**Lee nonclassical depth of a single field mode**

**Conventions**

The mode has annihilation operator a with [a, a†] = 1 and density operator ρ. Coherent states are |α⟩ = D(α)|0⟩ with D(ξ) = exp(ξa† − ξ*a). The quadratures are x = (a + a†)/√2 and p = (a − a†)/(i√2), so each has variance 1/2 in the vacuum. The measure d²α means d(Re α) d(Im α).

The Glauber–Sudarshan function P is defined by ρ = ∫ d²α P(α)|α⟩⟨α|, where P may be a generalised function. For τ > 0 let

g_τ(α) = exp(−|α|²/τ)/(πτ)

and let R_τ be the convolution of P with g_τ. To give this a meaning for every ρ, write the convolution through characteristic functions:

C(ξ) = Tr[ρD(ξ)],  C_τ(ξ) = C(ξ) exp[(1/2 − τ)|ξ|²].  (1)

A number τ ≥ 0 is called admissible if there is a probability measure μ_τ on the complex plane with

C_τ(ξ) = ∫ dμ_τ(α) exp(ξα* − ξ*α).  (2)

When μ_τ has a density, that density is R_τ. Measures are needed because the smoothed distribution can be concentrated on a point or a line; for a coherent state, P itself is a delta function. The nonclassical depth τ_c is the least admissible τ. A state is called classical if it is a mixture of coherent states with a probability measure as weight.

**Statement**

A. The least admissible τ exists, 0 ≤ τ_c ≤ 1, and τ_c = 0 holds exactly when ρ is classical.

B. τ_c is the least mean photon number of thermal noise, added as random displacements with density g_τ, that makes ρ classical.

C. For a Gaussian state whose quadrature covariance matrix V has smallest eigenvalue λ_min,

τ_c = max(0, 1/2 − λ_min) < 1/2.

For squeezed vacuum with squeezing parameter r ≥ 0, τ_c = (1 − exp(−2r))/2.

D. If ⟨0|ρ|0⟩ = 0, then τ_c = 1. The same holds if ⟨α₀|ρ|α₀⟩ = 0 for some coherent state |α₀⟩.

E. Loss with power transmission η, 0 < η ≤ 1, and vacuum in the unused port changes τ_c to ητ_c.

**Two identities used in the proofs**

The first is the Fourier transform of g_τ. Since ξα* − ξ*α = 2i(Im ξ Re α − Re ξ Im α), the integral splits into two real Gaussian integrals, each with variance τ/2, and

∫ d²α g_τ(α) exp(ξα* − ξ*α) = exp(−τ|ξ|²).  (3)

The second follows from the product rule for displacements, D(ξ)D(β) = D(ξ + β) exp[(ξβ* − ξ*β)/2]. Applying it twice gives

D(β)†D(ξ)D(β) = D(ξ) exp(ξβ* − ξ*β).  (4)

With ⟨0|D(ξ)|0⟩ = exp(−|ξ|²/2), the vacuum expectation value of (4) is

⟨β|D(ξ)|β⟩ = exp(−|ξ|²/2) exp(ξβ* − ξ*β).  (5)

Equation (5) confirms that (1) and (2) describe the smoothing of P. For ρ = ∫ d²α P(α)|α⟩⟨α| it gives C_0(ξ) = ∫ d²α P(α) exp(ξα* − ξ*α). By (3), the factor exp(−τ|ξ|²) that turns C_0 into C_τ is the transform of g_τ, and a product of transforms is the transform of a convolution.

**Proof of A**

*The value τ = 1 is admissible.* Consider the operator identity

exp(−|ξ|²/2) D(ξ) = (1/π) ∫ d²α exp(ξα* − ξ*α)|α⟩⟨α|.  (6)

Both sides are bounded operators, and a bounded operator is fixed by its diagonal coherent-state matrix elements. In the state |β⟩ the left side gives exp(−|ξ|²) exp(ξβ* − ξ*β) by (5). The right side gives

(1/π) ∫ d²α exp(−|α − β|²) exp(ξα* − ξ*α),

because |⟨β|α⟩|² = exp(−|α − β|²). Shifting α by β and using (3) with τ = 1 yields the same value, so (6) holds. Taking its trace with ρ gives

C_1(ξ) = ∫ d²α [⟨α|ρ|α⟩/π] exp(ξα* − ξ*α).  (7)

The bracket is the Husimi function Q(α). It is non-negative because ρ is a positive operator, and its integral is Tr ρ = 1 because ∫ d²α |α⟩⟨α| = π. Hence it is a probability density, and τ = 1 is admissible.

*Larger values remain admissible.* Let τ be admissible and τ′ > τ. Then C_τ′(ξ) = C_τ(ξ) exp[−(τ′ − τ)|ξ|²]. By (3), this is the transform of μ_τ convolved with g_(τ′−τ), which is again a probability measure.

*The infimum is attained.* Let admissible values τ_n decrease to the infimum τ_c. Then C_(τ_n)(ξ) → C_(τ_c)(ξ) at every ξ. The limit is continuous at ξ = 0, since D(ξ) is strongly continuous in ξ. Lévy's continuity theorem then states that the limit is the transform of a probability measure. Thus τ_c is admissible, and 0 ≤ τ_c ≤ 1.

*Zero depth.* If ρ = ∫ dμ(α)|α⟩⟨α| with a probability measure μ, equation (5) gives (2) at τ = 0. Conversely, if (2) holds at τ = 0 with measure μ_0, the state ∫ dμ_0(α)|α⟩⟨α| has the same C(ξ) as ρ. Since C(ξ) determines the density operator, the two states are equal and ρ is classical. ∎

**Proof of B**

Random displacements with density g_τ turn ρ into

N_τ(ρ) = ∫ d²β g_τ(β) D(β)ρD(β)†,

with N_0(ρ) = ρ. By cyclicity of the trace, (4) and (3), the characteristic function becomes C(ξ) exp(−τ|ξ|²). Multiplication by exp(|ξ|²/2) shows that the function C_0 of the state N_τ(ρ) equals C_τ of the state ρ. By the last part of A, N_τ(ρ) is classical exactly when τ is admissible for ρ. The least such τ is τ_c.

The noise is thermal in the following sense. Applied to the vacuum it gives ∫ d²β g_τ(β)|β⟩⟨β|. The phase integral removes the off-diagonal number-state elements, and with s = |β|² the diagonal ones are

∫₀^∞ ds (1/τ) exp(−s/τ) exp(−s) sⁿ/n! = τⁿ/(1 + τ)ⁿ⁺¹.

This is the thermal photon distribution with mean τ. For any ρ of finite mean photon number, the displacement replaces a by a + β. The terms linear in β average to zero, and the mean photon number rises by ∫ d²β g_τ(β)|β|² = τ. ∎

**Proof of C**

Write ξ = (u + iv)/√2 with real u and v. Inserting a = (x + ip)/√2 gives

ξa† − ξ*a = i(vx − up).

With the real vector k = (v, −u), the displacement operator is therefore exp[i(k₁x + k₂p)], and |k|² = 2|ξ|². A Gaussian state with mean vector d and symmetrised covariance matrix V has, by definition,

C = exp(i k·d − kᵀVk/2).

Since (1/2 − τ)|ξ|² = (1/2 − τ)|k|²/2, equation (1) becomes

C_τ = exp(i k·d − kᵀWk/2),  W = V + (τ − 1/2)I.  (8)

The same substitution with α = (x₁ + ix₂)/√2 turns the phase in (2) into i(k₁x₁ + k₂x₂), so (2) is an ordinary Fourier transform in the plane.

If W has no negative eigenvalue, (8) is the transform of a Gaussian probability measure, concentrated on a line or a point if W is singular. If W has an eigenvalue w < 0, choose k along its unit eigenvector with length κ > 0. Then |C_τ| = exp(−wκ²/2) > 1, whereas (2) requires |C_τ| ≤ 1. Hence τ is admissible exactly when λ_min + τ − 1/2 ≥ 0. Together with τ ≥ 0 this gives τ_c = max(0, 1/2 − λ_min).

The uncertainty relation det V ≥ 1/4 excludes a zero eigenvalue of the non-negative matrix V. So λ_min > 0 and τ_c < 1/2. Squeezed vacuum has quadrature variances exp(−2r)/2 and exp(2r)/2, so λ_min = exp(−2r)/2 and τ_c = (1 − exp(−2r))/2. ∎

**Proof of D**

Suppose some τ < 1 were admissible, with measure μ_τ. Since C_1(ξ) = C_τ(ξ) exp[−(1 − τ)|ξ|²], equations (3) and (7) give

⟨α|ρ|α⟩/π = ∫ dμ_τ(β) g_(1−τ)(α − β).  (9)

Both sides are continuous in α, so the equality holds at every point. The integrand on the right is strictly positive and μ_τ has total weight 1, so the right side is strictly positive for every α. This contradicts ⟨α₀|ρ|α₀⟩ = 0. Hence no τ < 1 is admissible, and A leaves τ_c = 1. The case α₀ = 0 is the condition ⟨0|ρ|0⟩ = 0, which every number state |n⟩ with n ≥ 1 fulfils. ∎

**Proof of E**

The output operator is √η a + √(1 − η) b, where the mode b is in its vacuum state. The output displacement operator factorises into one displacement of a by √η ξ and one of b by √(1 − η) ξ. Therefore

C′(ξ) = C(√η ξ) exp[−(1 − η)|ξ|²/2].

Multiplying by exp[(1/2 − τ)|ξ|²] leaves the exponent (η/2 − τ)|ξ|² = (1/2 − τ/η)|√η ξ|². Thus

C′_τ(ξ) = C_(τ/η)(√η ξ).  (10)

Rescaling the argument by √η corresponds to the invertible map α → √η α of the measure, which preserves positivity and total weight. So τ is admissible after the loss exactly when τ/η is admissible before it, and the depth becomes ητ_c. ∎

**A direct check with one photon**

For ρ = |1⟩⟨1|, statements D and E predict depth η after loss. To verify this without them, use D(ξ) = exp(−|ξ|²/2) exp(ξa†) exp(−ξ*a). The right factor turns |1⟩ into |1⟩ − ξ*|0⟩, and the left one turns ⟨1| into ⟨1| + ξ⟨0|. Hence C(ξ) = (1 − |ξ|²) exp(−|ξ|²/2). Equation (10) then gives, after loss,

C′_τ(ξ) = (1 − η|ξ|²) exp(−τ|ξ|²).

In the inverse transform, a factor −|ξ|² corresponds to the derivative ∂²/∂α∂α*. Applied to g_τ it gives

R_τ(α) = g_τ(α)[1 − η/τ + η|α|²/τ²].

The bracket is smallest at α = 0, where it equals 1 − η/τ. The function is non-negative exactly for τ ≥ η, as predicted.

**Illustration: squeezed vacuum from PPKTP after loss**

Consider a single-mode model of light from a source based on periodically poled potassium titanyl phosphate (PPKTP). Before the loss the field is squeezed vacuum at a given level of S = 12 dB. This level means that the squeezed variance is 10^(−S/10) times the vacuum variance, so exp(−2r) = 10^(−S/10). The given loss is 5 percent, so η = 0.950.

1. The squeezing parameter is r = (S/20) ln 10 = 1.38, and the squeezed variance before the loss is λ = exp(−2r)/2 = 0.0315.

2. By C, the depth before the loss is τ_c = 1/2 − λ = 0.468.

3. By E, the depth after the loss is

τ_c′ = η(1 − 10^(−S/10))/2 = 0.445.

The covariance matrix gives the same value. The loss changes the squeezed variance to λ′ = ηλ + (1 − η)/2 = 0.0550, which lies 9.59 dB below the vacuum level, and 1/2 − λ′ = 0.445.

In this model, thermal noise with a mean of 0.445 photons, added as random displacements, raises the squeezed variance to the vacuum value 1/2 and makes the state classical. Any smaller amount leaves it nonclassical.

Step 3, the depth after the loss, is plotted here against the squeezing level S, with the loss held fixed on each curve at zero, 5, 20 or 50 percent. Each curve rises from zero and levels off towards η/2, so at strong squeezing the depth is limited mainly by the transmission and hardly grows with further squeezing.

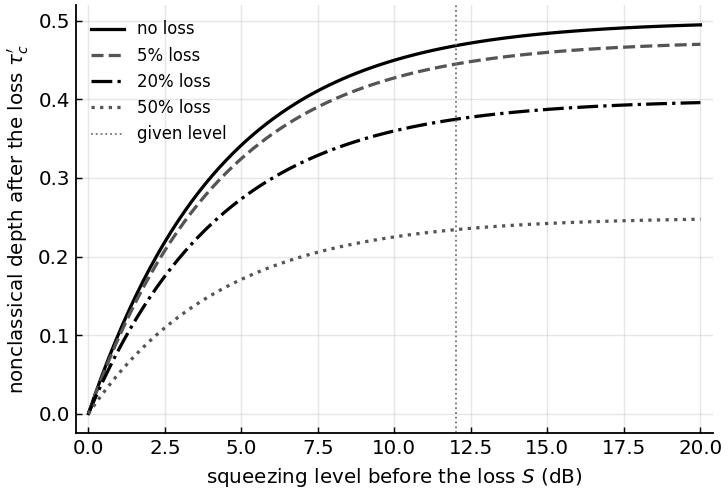

